# Energy scaling of the electron point-spread function

## Problem

A point beam of electrons enters a homogeneous half-space $z>0$ along its inward normal $\hat{\mathbf z}$. The half-space is a model of a bulk semiconductor such as germanium. Its scattering parameters are assumed, so the numerical results belong to the model. The beam energy $E_0$ is either 15 keV or 30 keV.

Electrons lose energy continuously along their path $s$, and the loss is deposited locally:

$$-\frac{dE}{ds}=\frac{K}{E},\qquad K=80\ \text{keV}^2/\mu\text{m}\quad\text{(assumed)}.$$

Elastic collisions occur at the rate $C/E^2$ per unit path. Their angular distribution $g(\mathbf u\cdot\mathbf u')$, normalised to one over solid angle, does not depend on $E$. Electrons are followed down to $E=0$, and every electron that leaves through the surface counts as backscattered.

1. Show that all lengths scale as $E_0^2$ and that the backscatter yield $\eta$ is independent of $E_0$. Find the scaling of the deposited energy density $D(\mathbf r)$ per incident electron.
2. Evaluate $\eta$ and the rms exit radius at both energies in a single-backscatter model. Here forward collisions leave the direction unchanged, and an electron travels straight after its first backward collision. Backward collisions have the rate $B/E^2$, with assumed $B=240$ keV²/μm, and a distribution per solid angle proportional to $(1-\cos\theta)^{-2}$ for scattering angles $\theta>\pi/2$.
3. For the full scattering problem at 15 keV, let $D=2$ keV/μm³ per electron at the surface, at radius 0.5 μm from the beam. This value is set for the exercise. Find the corresponding point and value at 30 keV.

## Solution

### 1. Scaling of the transport problem

Integrating the stopping law gives the total path length and the energy after a path $s$:

$$R_0=\int_0^{E_0}\frac{E\,dE}{K}=\frac{E_0^2}{2K},\qquad E^2=E_0^2\left(1-\frac{s}{R_0}\right).$$

Let $\Phi(\mathbf r,\mathbf u,E)$ be the electron fluence per unit energy and solid angle, per incident electron, with $\mathbf u$ the direction of motion. It obeys

$$\mathbf u\cdot\nabla\Phi-\frac{\partial}{\partial E}\left(\frac{K}{E}\Phi\right)=\frac{C}{E^2}\left[\int g(\mathbf u\cdot\mathbf u')\,\Phi(\mathbf r,\mathbf u',E)\,d\Omega'-\Phi\right].$$

On the surface, the inward fluence ($u_z>0$) is $\delta^2(\mathbf r_\perp)\,\delta(\mathbf u-\hat{\mathbf z})\,\delta(E-E_0)$.

Introduce the dimensionless variables $\boldsymbol\rho=\mathbf r/R_0$ and $\varepsilon=E/E_0$, and write

$$\Phi=\frac{1}{R_0^2E_0}\,\varphi(\boldsymbol\rho,\mathbf u,\varepsilon).$$

Multiplying the transport equation by $R_0$ and dividing out the constant prefactor of $\Phi$ gives

$$\mathbf u\cdot\nabla_\rho\varphi-\frac12\frac{\partial}{\partial\varepsilon}\left(\frac{\varphi}{\varepsilon}\right)=\frac{C}{2K}\,\frac{1}{\varepsilon^2}\left[\int g\,\varphi'\,d\Omega'-\varphi\right],$$

where $\varphi'$ is evaluated at $\mathbf u'$. The prefactor of $\Phi$ also removes $E_0$ from the boundary condition, which becomes $\delta^2(\boldsymbol\rho_\perp)\,\delta(\mathbf u-\hat{\mathbf z})\,\delta(\varepsilon-1)$. The half-space has no length of its own. Given that the boundary problem has a unique solution, $\varphi$ is therefore the same function at every beam energy.

All spatial features thus scale with $R_0\propto E_0^2$. The elastic mean free path at a fixed energy fraction does so too, since it equals $\varepsilon^2E_0^2/C$.

The backscatter yield is the outward current through the surface:

$$\eta=\int d^2r_\perp\int_0^{E_0}dE\int_{u_z<0}|u_z|\,\Phi\,d\Omega
=\int d^2\rho_\perp\int_0^1d\varepsilon\int_{u_z<0}|u_z|\,\varphi\,d\Omega.$$

The factors $R_0^2$ and $E_0$ cancel, so $\eta$ is independent of $E_0$.

The deposited energy density is the stopping power weighted by the fluence:

$$D(\mathbf r)=\int_0^{E_0}dE\int\frac{K}{E}\,\Phi\,d\Omega
=\frac{E_0}{R_0^3}\,f\!\left(\frac{\mathbf r}{R_0}\right),\qquad
f(\boldsymbol\rho)=\frac12\int_0^1d\varepsilon\int\frac{\varphi}{\varepsilon}\,d\Omega.$$

At corresponding points, $D\propto E_0/E_0^6=E_0^{-5}$. Integrating $D$ over the half-space supplies a factor $R_0^3$, so the total deposited energy is a fixed fraction of $E_0$.

### 2. Yield and exit radius

Let $y=z/R_0$ be the scaled depth of the backward collision. On the straight inward path $E^2=E_0^2(1-y)$, so the collision rate per unit $y$ is

$$\frac{BR_0}{E^2}=\frac{a}{1-y},\qquad a=\frac{B}{2K}=\frac{240\ \text{keV}^2/\mu\text{m}}{2\times 80\ \text{keV}^2/\mu\text{m}}=1.50.$$

The probability of reaching $y$ without a backward collision is $(1-y)^a$. The first such collision therefore has the depth density $a(1-y)^{a-1}$.

Set $m=-\cos\theta$. The normalised distribution of $m$ on $0<m<1$ is $2/(1+m)^2$. The electron escapes if its total path is shorter than $R_0$:

$$y+\frac{y}{m}<1\quad\Longrightarrow\quad m>m_0=\frac{y}{1-y}.$$

Escape is possible for $y<1/2$, with probability

$$\int_{m_0}^1\frac{2\,dm}{(1+m)^2}=\frac{2}{1+m_0}-1=1-2y.$$

Hence

$$\eta=\int_0^{1/2}a(1-y)^{a-1}(1-2y)\,dy=\frac{a-1+2^{-a}}{a+1}.$$

With the assumed parameters, $\eta=0.341$ at both beam energies.

An escaping electron leaves at radius $r=R_0\,y\sqrt{1-m^2}/m$. Averaging $r^2$ requires the angular integral

$$\int_{m_0}^1\frac{2}{(1+m)^2}\,\frac{1-m^2}{m^2}\,dm
=2\int_{m_0}^1\left(\frac1{m^2}-\frac2m+\frac2{1+m}\right)dm
=2\left[\frac{1-2y}{y}+2\ln(2y)\right].$$

The mean square radius per backscattered electron is therefore

$$\frac{\langle r^2\rangle}{R_0^2}=\frac{2a}{\eta}\int_0^{1/2}(1-y)^{a-1}\left[y(1-2y)+2y^2\ln(2y)\right]dy.$$

Evaluating the integral gives $r_{\rm rms}/R_0=0.331$. The path length at the lower energy is

$$R_0=\frac{(15\ \text{keV})^2}{2\times 80\ \text{keV}^2/\mu\text{m}}=1.41\ \mu\text{m}.$$

The same formulas at both energies give:

| Beam energy (keV) | $R_0$ (μm) | Backward mean free path at entry, $E_0^2/B$ (μm) | $r_{\rm rms}$ (μm) | $\eta$ |
|---:|---:|---:|---:|---:|
| 15 | 1.41 | 0.938 | 0.466 | 0.341 |
| 30 | 5.62 | 3.75 | 1.86 | 0.341 |

Both curves level off at the same yield $\eta$, but the one for 30 keV reaches each height at four times the radius of the one for 15 keV. Plotted is the fraction of incident electrons that leave the surface within a radius $r$ of the beam in the single-backscatter model, with $K=80$ keV²/μm and $B=240$ keV²/μm held fixed.

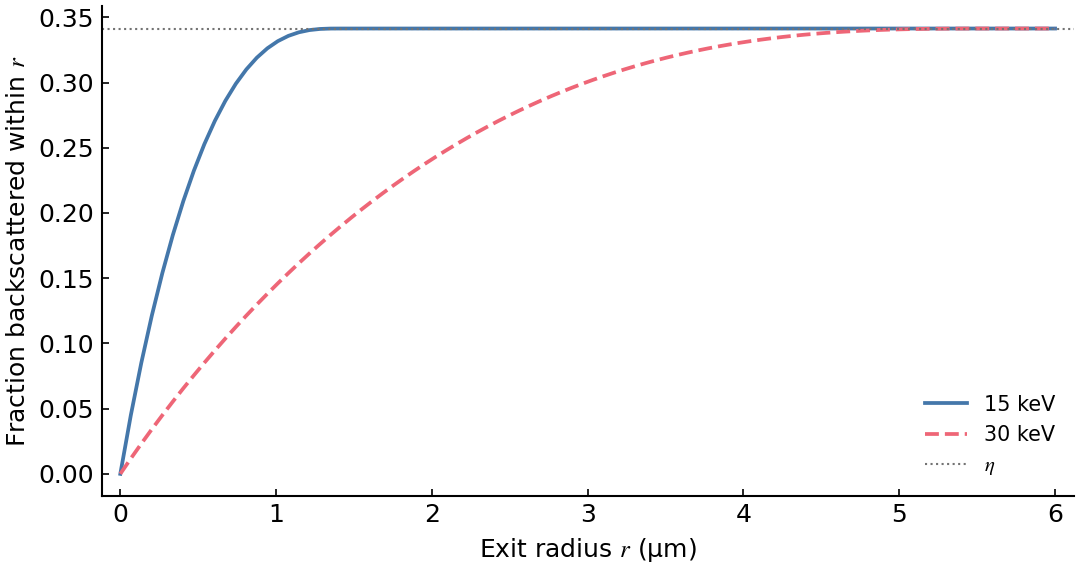

### 3. Corresponding point of the deposited profile

Let subscripts 1 and 2 denote the lower and higher beam energies. Equal $\mathbf r/R_0$ requires

$$r_2=r_1\left(\frac{E_2}{E_1}\right)^2
=0.5\ \mu\text{m}\times\left(\frac{30\ \text{keV}}{15\ \text{keV}}\right)^2
=2\ \mu\text{m}.$$

The density at that surface point is

$$D_2=D_1\left(\frac{E_1}{E_2}\right)^5
=2\ \frac{\text{keV}}{\mu\text{m}^3}\times\left(\frac{15\ \text{keV}}{30\ \text{keV}}\right)^5
=0.0625\ \frac{\text{keV}}{\mu\text{m}^3}.$$

**Result.** Raising the beam energy from 15 keV to 30 keV multiplies every length of the point-spread function by 4.0 and divides the energy density at corresponding points by 32. The backscatter yield is unchanged. These factors follow from the stopping law $K/E$, the elastic rate $C/E^2$ with fixed angular shape, and the homogeneous half-space.